# Distributed backscatter from width fluctuations

Dear colleague,

The light that a rough wire returns to your input port is set by one Fourier component of its width noise, the one at wave number $2\beta$. It is also set by the balance of transverse and longitudinal electric field at the sidewalls. I derive both factors from Maxwell's equations and then put in numbers for your wire.

## Premises and conventions

Fields vary as $e^{-i\omega t}$. The wire runs along $z$, its film lies in the $xz$ plane, and its sidewalls are the vertical planes $x=\pm w/2$. The relative permittivity is $\varepsilon_1$ inside the walls and $\varepsilon_2<\varepsilon_1$ outside, both real, and $\Delta\varepsilon=\varepsilon_1-\varepsilon_2$. The cross-section is mirror symmetric in $x$.

Between $z=0$ and $z=L$ the two walls are displaced outward by $s_1(z)$ and $s_2(z)$, independent of height. The width error is $\delta w=s_1+s_2$. It is a stationary random function with zero mean and correlation $C(u)=\langle\delta w(z)\,\delta w(z+u)\rangle$. Its two-sided spectrum is

$$S_w(q)=\int_{-\infty}^{\infty}C(u)\,e^{iqu}\,du .$$

I work to first order in the displacements. They are small against the lengths over which the mode varies, their slopes are small, and the corners of the cross-section add no separate first-order term. The quantity sought is $r$, the mean power returned in the backward version of the incident mode, per unit length and per unit incident power.

The forward mode is $\mathbf E_+=(\mathbf e_t+\hat z e_z)e^{i\beta z}$, $\mathbf H_+=(\mathbf h_t+\hat z h_z)e^{i\beta z}$. Reflection in $z$ turns it into the backward mode

$$\mathbf E_-=(\mathbf e_t-\hat z e_z)e^{-i\beta z},\qquad \mathbf H_-=(-\mathbf h_t+\hat z h_z)e^{-i\beta z}.$$

Time reversal followed by this reflection maps a lossless, non-degenerate mode onto itself. Its phase can therefore be chosen so that $\mathbf e_t,\mathbf h_t$ are real and $e_z,h_z$ imaginary. Each direction carries the power $P=\tfrac12\int(\mathbf e_t\times\mathbf h_t)\cdot\hat z\,dx\,dy$.

## Step 1: an exact expression for the reflected amplitude

Let $(\mathbf E_1,\mathbf H_1)$ solve Maxwell's equations for the ideal wire, $\bar\varepsilon$, and $(\mathbf E_2,\mathbf H_2)$ those for the rough wire, $\varepsilon$. With $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$ and $\nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\mathbf E$, the magnetic terms cancel in

$$\nabla\cdot(\mathbf E_1\times\mathbf H_2-\mathbf E_2\times\mathbf H_1)=i\omega\varepsilon_0(\varepsilon-\bar\varepsilon)\,\mathbf E_1\cdot\mathbf E_2. \tag{1}$$

Take $\mathbf E_1=\mathbf E_+$. For $\mathbf E_2$ take the field produced by a forward mode of unit amplitude. Before the rough section it is $\mathbf E_++b\,\mathbf E_-$ plus other backward modes and radiation. Behind the section it holds outgoing waves alone.

Integrate (1) over the rough section. The side surfaces give nothing, because the guided mode decays away from the core. Mode orthogonality removes the other modes and radiation on both end planes. The forward part of the same mode cancels against itself. What remains is the $b$ term on the input plane, whose outward normal is $-\hat z$:

$$-b\int(\mathbf E_+\times\mathbf H_--\mathbf E_-\times\mathbf H_+)\cdot\hat z\,dx\,dy=4Pb .$$

Hence

$$b=\frac{i\omega\varepsilon_0}{4P}\int(\varepsilon-\bar\varepsilon)\,\mathbf E_+\cdot\mathbf E_2\,dV. \tag{2}$$

## Step 2: the field product in a displaced wall

The integrand of (2) lives in the thin slivers between ideal and displaced walls. Where a wall moves outward, $\varepsilon-\bar\varepsilon=\Delta\varepsilon$, the ideal field is a cladding field, and the actual field is a core field.

The tangential components of $\mathbf E$ are continuous, so to lowest order they agree in the two fields. The normal component needs more care, since it is $d_x=\varepsilon E_x$ that is continuous. The ideal field has $E_x=d_x/\varepsilon_2$ and the actual one $E_x=d_x/\varepsilon_1$, with product $d_x^2/(\varepsilon_1\varepsilon_2)$. For an inward displacement the two roles are exchanged and the product is the same, while $\varepsilon-\bar\varepsilon$ changes sign, as $s$ does. One formula thus serves both signs of $s$.

Define, for one wall, the transverse and longitudinal weights

$$T=\Delta\varepsilon\int\left(\frac{d_x^2}{\varepsilon_1\varepsilon_2}+e_y^2\right)dy,\qquad Z=\Delta\varepsilon\int|e_z|^2\,dy ,$$

with fields taken at the wall. By mirror symmetry both walls have the same weights. Since $e_z$ is imaginary, $e_z^2=-|e_z|^2$, and (2) becomes

$$b=i\,\frac{\omega\varepsilon_0}{4P}\,(T-Z)\int_0^L\delta w(z)\,e^{2i\beta z}\,dz. \tag{3}$$

The minus sign before $Z$ is the mark of backscattering. The next step shows that a plain width change carries a plus sign there.

## Step 3: trading the prefactor for $d\beta/dw$

Widen the wire uniformly by $\delta w$. In (1) take $\mathbf E_1=\mathbf E_-$ of the ideal wire and $\mathbf E_2$ as the forward mode of the widened wire, with propagation constant $\beta+\delta\beta$. Integrated over the cross-section, the $z$ component of the bracket in (1) is $4P\,e^{i\delta\beta z}$ to lowest order. Its $z$ derivative supplies $4iP\,\delta\beta$.

On the right, the product of backward and forward fields contains $-e_z^2=+|e_z|^2$. The sliver argument of Step 2 then gives

$$\frac{d\beta}{dw}=\frac{\omega\varepsilon_0}{4P}\,(T+Z). \tag{4}$$

Dividing (3) by (4) removes the normalisation:

$$b=i\rho\,\frac{d\beta}{dw}\int_0^L\delta w(z)\,e^{2i\beta z}\,dz,\qquad \rho=\frac{T-Z}{T+Z}. \tag{5}$$

## Step 4: the ensemble average

Both modes carry the same power $P$, so the reflected power fraction is $|b|^2$. Its mean contains $C(z-z')$ under a double integral. With $u=z-z'$, each separation $u$ occurs over a length $L-|u|$, and

$$\langle|b|^2\rangle=\rho^2\left(\frac{d\beta}{dw}\right)^2\int_{-L}^{L}(L-|u|)\,C(u)\cos(2\beta u)\,du. \tag{6}$$

If $C$ decays over a length much shorter than $L$, the integral tends to $L\,S_w(2\beta)$. The result is

$$\boxed{\,r=\rho^2\left(\frac{d\beta}{dw}\right)^2S_w(2\beta)\,} \tag{7}$$

In the transverse-field limit, $Z\ll T$, the factor $\rho^2$ tends to 1. Then $r=(d\beta/dw)^2S_w(2\beta)$.

For exponential correlation, $C(u)=\sigma_w^2e^{-|u|/L_c}$, set $p=1/L_c-2i\beta$. The integral in (6) is

$$2\sigma_w^2\,\mathrm{Re}\left[\frac{L}{p}-\frac{1-e^{-pL}}{p^2}\right].$$

Since $\mathrm{Re}(1/p)=L_c/(1+4\beta^2L_c^2)$, the first term yields

$$r=\rho^2\left(\frac{d\beta}{dw}\right)^2\frac{2\sigma_w^2L_c}{1+4\beta^2L_c^2}. \tag{8}$$

The second term is at most a fraction $2L_c/L$ of the first, because $|1-e^{-pL}|\le2$ and $\mathrm{Re}(1/p)=1/(L_c|p|^2)$.

Two consequences matter when you compare wires:

- **Correlation length.** At fixed $\sigma_w$ the last factor of (8) equals $2\sigma_w^2/(1/L_c+4\beta^2L_c)$. It peaks at $2\beta L_c=1$ with the value $\sigma_w^2/(2\beta)$. Shorter and longer correlation lengths both return less light.
- **Two walls.** If your edge analysis gives independent walls of equal variance $\sigma_s^2$, then $\sigma_w^2=2\sigma_s^2$. If both walls shift sideways together, $\delta w=0$ and (7) gives no backscatter.

One premise needs attention here. The exponential has a cusp at $u=0$, which means an infinite mean-square slope. I therefore take the actual width as exponential noise averaged over a short length $a$. Its mean-square slope is $2\sigma_w^2(1-e^{-a/L_c})/a^2$, which is finite. The averaging multiplies $S_w(2\beta)$ by $[\sin(\beta a)/(\beta a)]^2$, which tends to 1 for $\beta a\ll1$.

## Step 5: the weights for a TE wire

To evaluate $\rho$ I use an effective-index model of your wire. The film is replaced by a medium of index $n_1=\sqrt{\varepsilon_1}$, its surroundings by one of index $n_2=\sqrt{\varepsilon_2}$, and the fields do not depend on $y$. TE polarisation of the wire then means the components $E_x,E_z,H_y$.

With $k_0=2\pi/\lambda$, $\kappa^2=\varepsilon_1k_0^2-\beta^2$ and $\gamma^2=\beta^2-\varepsilon_2k_0^2$, the fundamental mode has $H_y=\cos\kappa x$ in the core and decays as $e^{-\gamma|x|}$ outside. Maxwell's equations give

$$d_x=\frac{\beta H_y}{\omega\varepsilon_0},\qquad e_z=\frac{i}{\omega\varepsilon_0\varepsilon}\frac{dH_y}{dx}.$$

Continuity of $e_z$ at the wall fixes $\beta$:

$$\varepsilon_2\,\kappa\tan\frac{\kappa w}{2}=\varepsilon_1\gamma,\qquad 0<\frac{\kappa w}{2}<\frac{\pi}{2}. \tag{9}$$

At the wall $|e_z|=\gamma H_w/(\omega\varepsilon_0\varepsilon_2)$, with $H_w=\cos(\kappa w/2)$. The weights therefore stand in the ratio

$$\frac{Z}{T}=\frac{\varepsilon_1\gamma^2}{\varepsilon_2\beta^2},\qquad \rho=\frac{\varepsilon_2\beta^2-\varepsilon_1\gamma^2}{\varepsilon_2\beta^2+\varepsilon_1\gamma^2}. \tag{10}$$

The power per unit height is $P=\beta J/(2\omega\varepsilon_0)$, where

$$J=\int\frac{H_y^2}{\varepsilon}\,dx=\frac1{\varepsilon_1}\left(\frac w2+\frac{\sin\kappa w}{2\kappa}\right)+\frac{H_w^2}{\varepsilon_2\gamma}.$$

Equation (4) becomes

$$\frac{d\beta}{dw}=\frac{\Delta\varepsilon\,H_w^2}{2\beta J}\left(\frac{\beta^2}{\varepsilon_1\varepsilon_2}+\frac{\gamma^2}{\varepsilon_2^2}\right). \tag{11}$$

**An independent check of $\rho$.** Build the width profile from small symmetric steps. At a step from width $w_-$ to $w_+$ the transverse fields are continuous. Projecting them on the mode of the first section gives, to first order in the step,

$$b_{\rm step}=\frac{A-B}{A+B},\qquad A=\beta_+\int\frac{H_+H_-}{\varepsilon_+}dx,\quad B=\beta_-\int\frac{H_+H_-}{\varepsilon_-}dx .$$

Expanding in $\delta w=w_+-w_-$ gives

$$\frac{db_{\rm step}}{dw}=\frac1{2\beta}\frac{d\beta}{dw}-\frac{\Delta\varepsilon\,H_w^2}{2\varepsilon_1\varepsilon_2J}.$$

A profile that returns to the nominal width at both ends reflects $\int(db_{\rm step}/dw)\,(d\,\delta w/dz)\,e^{2i\beta z}dz$. Integration by parts turns this into (5), with $\rho\,d\beta/dw=-2\beta\,db_{\rm step}/dw$. Inserting (10) and (11) confirms the equality, sign included.

## Your wire in numbers

The wire is 450 nm wide and the wavelength is 1550 nm. The model indices are assumed: $n_1=$ 2.85 for the film and $n_2=$ 1.44 for the surroundings. The roughness is assumed as well: $\sigma_w=$ 1 nm, $L_c=$ 50 nm and an averaging length $a=$ 5 nm. The section is 1 mm long.

| Quantity | Value in the model |
|---|---|
| Effective index $\beta/k_0$, from (9) | 2.418 |
| $d\beta/dw$, from (11) | 6.93 µm⁻² |
| $Z/T$, from (10) | 2.53 |
| $\rho^2$ | 0.188 |
| $2\beta L_c$ | 0.980 |
| $S_w(2\beta)$ | 51.0 nm³ |

The root-mean-square slope of the width is 0.0873, and the averaging multiplies the spectrum by 0.9992, which I replace by 1. The finite-length term is at most a fraction 1.00 × 10⁻⁴ of the leading one. The mean-square phase error of the forward wave, $(d\beta/dw)^2S_w(0)L$, is 0.00480 rad², so the first-order treatment is consistent.

In this model the longitudinal weight $Z$ exceeds the transverse weight $T$, so $\rho$ is negative. The transverse-field limit $\rho^2=1$ would overstate the backscatter by a factor of 5.33. Keeping $\rho$, equation (8) gives

$r=$ 0.00459 cm⁻¹.

Over the 1 mm section the mean reflected fraction is 4.59 × 10⁻⁴, or -33.4 dB relative to the incident power.

Step 5 also gives the backscatter at other widths: the plot shows $r$ from (8) for the fundamental mode against $w$, with and without the factor $\rho^2$, at $\lambda=$ 1550 nm, $n_1=$ 2.85, $n_2=$ 1.44, $\sigma_w=$ 1 nm and $L_c=$ 50 nm. The full result drops to zero near $w=$ 205 nm, where $T=Z$ and $\rho$ changes sign. The transverse-field limit misses this zero and lies above the full result at every width shown.

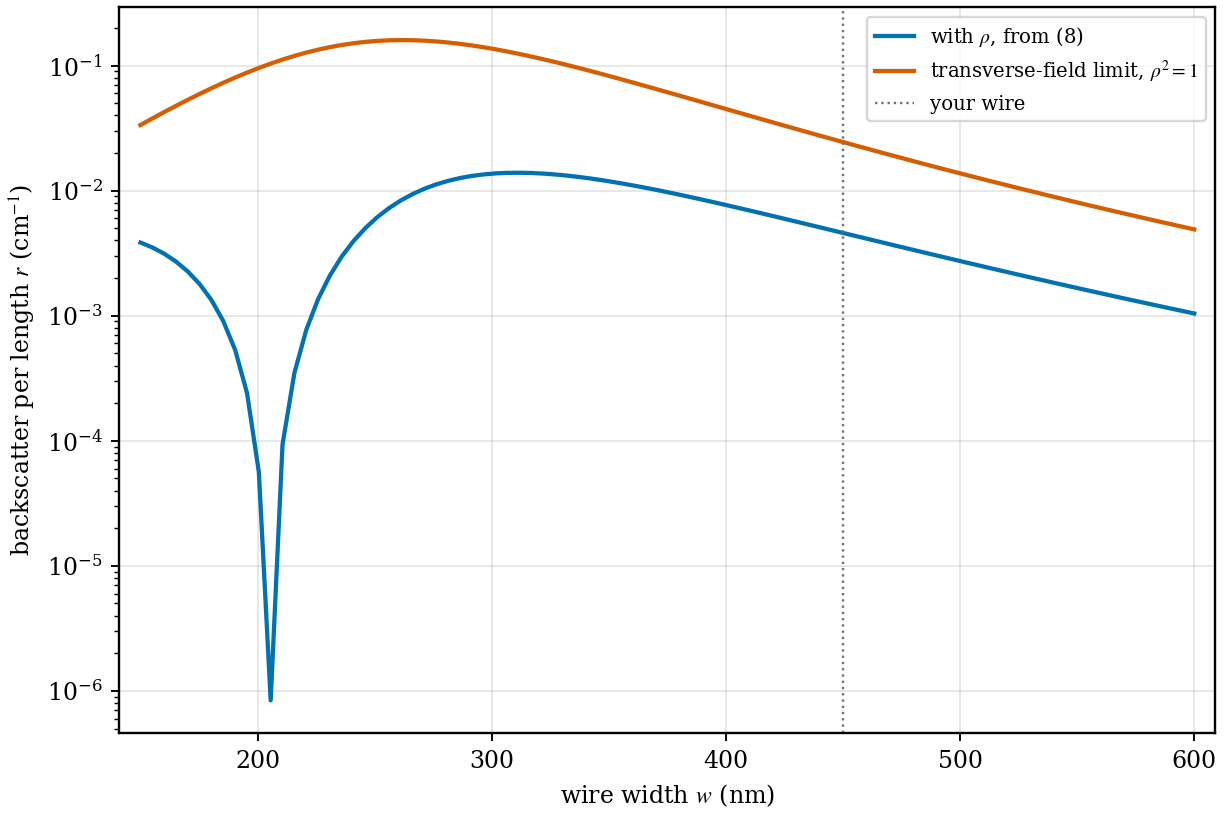

